# Ohmic density law of a capacitive oxygen discharge: limits and scaling

## Premises

- Plane electrodes, gap $l$, electrostatic one-dimensional field, one driving frequency $\omega$. $V_1$ is the gap voltage amplitude.
- Electrons form a slab of uniform density $n$. The net immobile ion charge density is $en$ throughout the gap.
- The slab moves as $X=s_0\sin\omega t$ and just touches each electrode once per cycle. Sheath widths: $s_a=s_0+X$, $s_b=s_0-X$. Slab width: $d=l-2s_0$.
- Electron heating is ohmic, with a constant collision frequency $\nu$.
- Positive ions leave at both electrodes with flux $nu_B$, where $u_B=\sqrt{eT_e/M}$ and $T_e$ is in volts.
- $E_T=E_c+2T_e$, in volts, is the energy the electrons lose per ion pair: collisional part $E_c$ plus kinetic energy carried to the wall. Ion energy gained in the sheaths is not part of it.
- $\nu$, $\omega$, $l$, $V_1$ and $u_BE_T$ are varied one at a time, the others held fixed.

## Derivation

**Power.** Friction takes $m\nu\dot X^2$ per electron. Averaged over a cycle, per electrode area,

$$S_{\rm ohm}=\tfrac12 m\nu n d\,\omega^2 s_0^2,\qquad S_{\rm loss}=2en\,u_BE_T .$$

Density cancels from the balance:

$$s_0^2\,(l-2s_0)=G,\qquad G=\frac{4e\,u_BE_T}{m\nu\omega^2}. \tag{1}$$

The sheath width therefore does not depend on $V_1$.

**Voltage.** Let $E$ be the slab field. Poisson's equation gives

$$\int_0^l E_x\,dx=El+\frac{en}{2\varepsilon_0}(s_b^2-s_a^2)=El-\frac{2en s_0}{\varepsilon_0}X .$$

The electron equation of motion gives $E=-(m/e)(\ddot X+\nu\dot X)$. Hence

$$V_1^2=(V_s-V_L)^2+V_R^2,$$

$$V_s=\frac{2ens_0^2}{\varepsilon_0},\quad V_L=\frac{m\omega^2 l s_0}{e},\quad V_R=\frac{m\omega\nu l s_0}{e}.$$

Take the root that continues to large $V_1$, and eliminate $s_0^2$ from $V_s$ with (1):

$$n=\frac{\varepsilon_0 m\nu d\,\omega^2}{8e^2u_BE_T}\left[V_L+\sqrt{V_1^2-V_R^2}\right]. \tag{2}$$

For $V_L,V_R\ll V_1$ this is the density law

$$\boxed{\,n=\frac{\varepsilon_0 m\nu d\,\omega^2V_1}{8e^2u_BE_T}\,} \tag{3}$$

## Dimensional analysis

The equations contain seven quantities: $en/\varepsilon_0$, $m/e$, $V_1$, $u_BE_T$, $\nu$, $\omega$, $l$. Their units are built from volt, metre and second, so four groups remain:

$$\Pi=\frac{enl^2}{\varepsilon_0V_1},\quad \lambda^2=\frac{4G}{l^3},\quad \kappa=\frac{m\omega^2l^2}{eV_1},\quad \frac{\nu}{\omega}.$$

With $x=2s_0/l$, equations (1) and (2) become

$$x^2(1-x)=\lambda^2,\qquad \Pi=\frac{2}{x^2}\left[\frac{\kappa x}{2}+\sqrt{1-\left(\frac{\kappa x\nu}{2\omega}\right)^2}\right].$$

The point $\nu=\omega$ is no crossover of (3): for thin sheaths, where $d\simeq l$, the density (3) is linear in $\nu$ to leading order on both sides. The ratio $\nu/\omega$ enters through $V_R$.

## Geometry: thin and thick sheaths

**Thin, $\lambda\ll1$.** Put $x=\lambda+a\lambda^2$ into the cubic. The $\lambda^3$ terms give $2a-1=0$, so

$$x=\lambda+\tfrac12\lambda^2+\dots,\qquad d=l\left(1-\lambda-\tfrac12\lambda^2-\dots\right).$$

To leading order $n\propto l$ in (3), with relative correction $-\lambda$, where $\lambda\propto (u_BE_T)^{1/2}\nu^{-1/2}\omega^{-1}l^{-3/2}$.

**Thick.** $x^2(1-x)$ has its maximum $4/27$ at $x=2/3$. A steady state requires

$$\lambda^2\le\tfrac{4}{27}\quad\Longleftrightarrow\quad 27\,G\le l^3 .$$

At the limit $d=l/3$.

**Branch.** Below the limit two roots $x$ exist. Let $V_L,V_R\to0$, hold $V_1$ fixed, and let density grow when heating exceeds loss. With $N=n/n_\infty$, where $n_\infty$ is (3) at $d=l$, the growth rate is proportional to $1-\lambda N^{-1/2}-N$. Its slope at a steady state is $(3x-2)/[2(1-x)]$. The root $x<2/3$ is stable, the other unstable. The stable root is used below.

## Voltage: large and small

**Large $V_1$.** Expanding (2),

$$\frac{n}{n_{(3)}}=1+\frac{V_L}{V_1}-\frac{V_R^2}{2V_1^2}+\dots$$

Electron inertia raises the density at first order, and resistance lowers it at second order.

**Small $V_1$.** No steady state exists for $V_1<V_R$. Just above, the bracket in (2) is $V_L+\sqrt{2V_R(V_1-V_R)}$ to leading order.

For thin sheaths $s_0\simeq\sqrt{G/l}$, and

$$V_R\simeq2\sqrt{\frac{m\nu l\,u_BE_T}{e}},\qquad V_L=\frac{\omega}{\nu}V_R .$$

## Crossovers

Upper ends use the thin-sheath forms. Lower ends in $\nu,\omega,l$ and the upper end in $u_BE_T$ come from $27G=l^3$, provided $V_R<V_1$ there.

| Varied | Lower end | Upper end |
|---|---|---|
| $V_1$ | $V_R$ | none: $n\propto V_1$ |
| $\nu$ | $27G\nu/l^3$ | $\nu_R=eV_1^2/(4ml\,u_BE_T)$, where $V_R=V_1$ |
| $\omega$ | $\omega\sqrt{27G/l^3}$ | $\omega_L=\omega V_1/V_L$, where $V_L=V_1$ |
| $l$ | $3G^{1/3}$ | $l_R=l\nu_R/\nu$ for $\nu>\omega$ |
| $u_BE_T$ | none: (3) is approached with $d\to l$ | $u_BE_T\,l^3/(27G)$ |

- For $\nu\ll\nu_R$ the leading resistive correction is $-\nu/(2\nu_R)$.
- For $\omega\gg\omega_L$ and $V_R<V_1$, the bracket in (2) tends to $V_L$. Then $n\propto\omega^3$, with relative correction $+\sqrt{V_1^2-V_R^2}/V_L$.
- For $\nu<\omega$, a growing gap first reaches $V_L=V_1$, at $l_R\nu^2/\omega^2$. If $\nu\ll\omega$, then $n\propto l^{3/2}$ to leading order for $l_R\nu^2/\omega^2\ll l<l_R$, where $V_L\gg V_1$.

## Weak electronegativity

Let negative ions of density $\alpha n$, $\alpha<1$, fill the core of width $b=l-4s_0$ that the electrons never uncover. Extra positive ions neutralise them, and both are immobile at $\omega$. The net ion charge is unchanged, so the voltage relation stands. Recombination with coefficient $k_r$ requires $k_r\alpha(1+\alpha)n^2b$ further ion pairs per area and time, each costing $E_c$. In (1)–(3) this replaces

$$E_T\to E_T(1+R),\qquad R=\frac{E_ck_r\alpha(1+\alpha)nb}{2u_BE_T}.$$

For thin sheaths and $V_L,V_R\ll V_1$, the leading relative change of density is $-R$, linear in $\alpha$ as $\alpha\to0$.

## Numbers: oxygen at 100 mTorr

Given: gas temperature 300 K, $l=$ 5 cm, frequency 13.56 MHz, $V_1=$ 500 V, ion O$_2^+$ of mass 32 amu.

Assumed model parameters: $T_e=$ 3 V, $E_c=$ 60 V, momentum-transfer coefficient 5 × 10⁻¹⁴ m³/s, $k_r=$ 10⁻¹³ m³/s, $\alpha=$ 0.2. All results below are the model's.

| Quantity | Value |
|---|---|
| $\nu$ | 1.61 × 10⁸ s⁻¹ |
| $\nu/\omega$ | 1.89 |
| $u_B$ | 3010 m/s |
| $E_T$ | 66 V |
| $\lambda$ | 0.0618 |
| $s_0$ | 1.60 mm |
| $d$ | 4.68 cm |
| $V_L$ | 3.30 V |
| $V_R$ | 6.23 V |
| $n$ from (3) | 5.41 × 10¹⁵ m⁻³ |
| $n$ from (2) | 5.44 × 10¹⁵ m⁻³ |
| $R$ | 8.61 × 10⁻⁴ |

Equation (2) differs from (3) by 0.65 percent. Setting $d=l$ in (3) instead gives 5.78 × 10¹⁵ m⁻³.

**Lower ends**, one parameter varied at a time:

- pressure 0.344 Pa, against the operating 13.3 Pa;
- frequency 2.18 MHz;
- gap 1.48 cm;
- voltage 6.23 V.

At $x=2/3$, $V_R/V_1=\kappa\nu/(3\omega)$, which is 0.130 at the operating parameters and falls when $\nu$, $\omega$ or $l$ is lowered. The sheath geometry therefore sets the first three ends.

Both curves fall together towards low frequency, where the slab narrows, and they separate towards $\omega_L$, where the full result (2) is about twice the density law (3). Plotted against frequency is the density divided by $n_\infty$, which is (3) with $d=l$ at the same frequency; the pressure of 100 mTorr, $l=$ 5 cm, $V_1=$ 500 V and the other parameters are held fixed. The plot begins slightly above the lower end at 2.18 MHz.

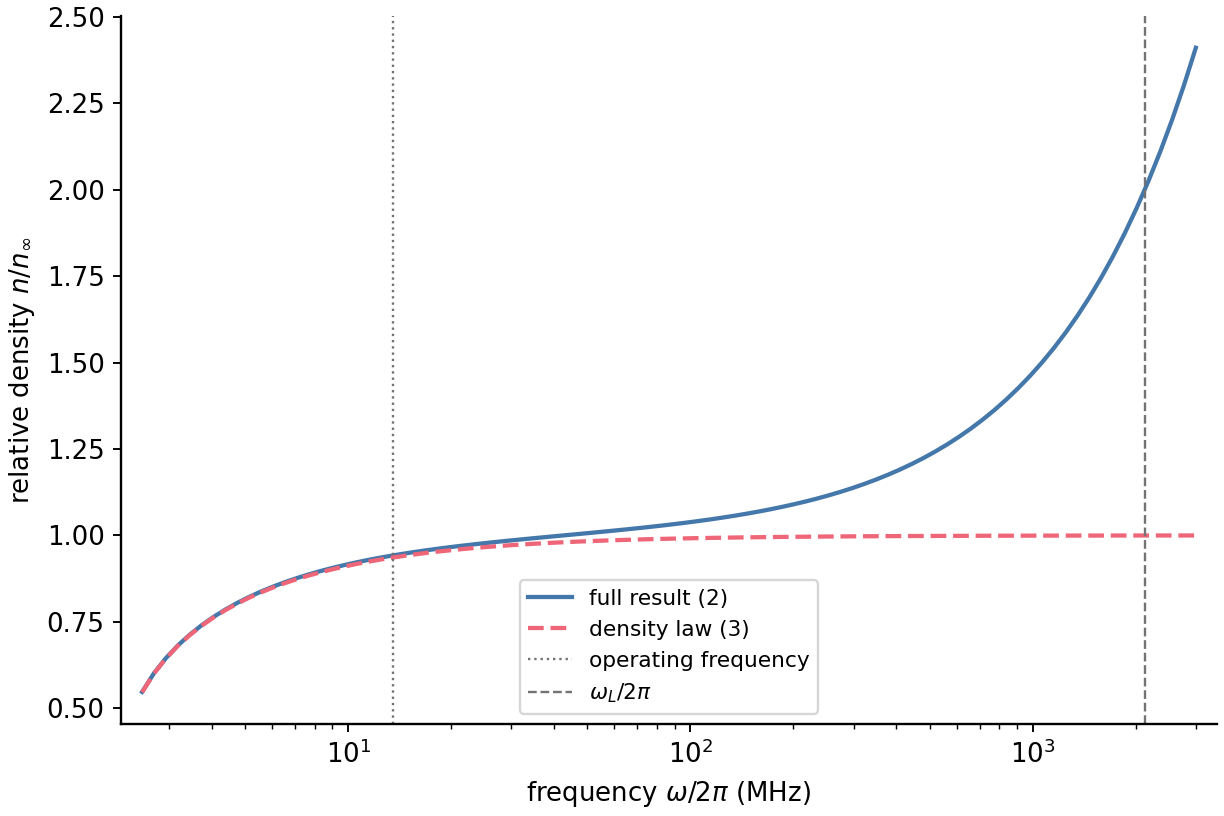

**Upper ends**, in the same model: $\nu_R/\nu=l_R/l=$ 6880 and $\omega_L/\omega=$ 157.

**Negative ions.** Even at $\alpha=1$, the density from (2) gives $R=$ 0.00718. The crossover $R=1$ lies outside the weakly electronegative regime for these parameters.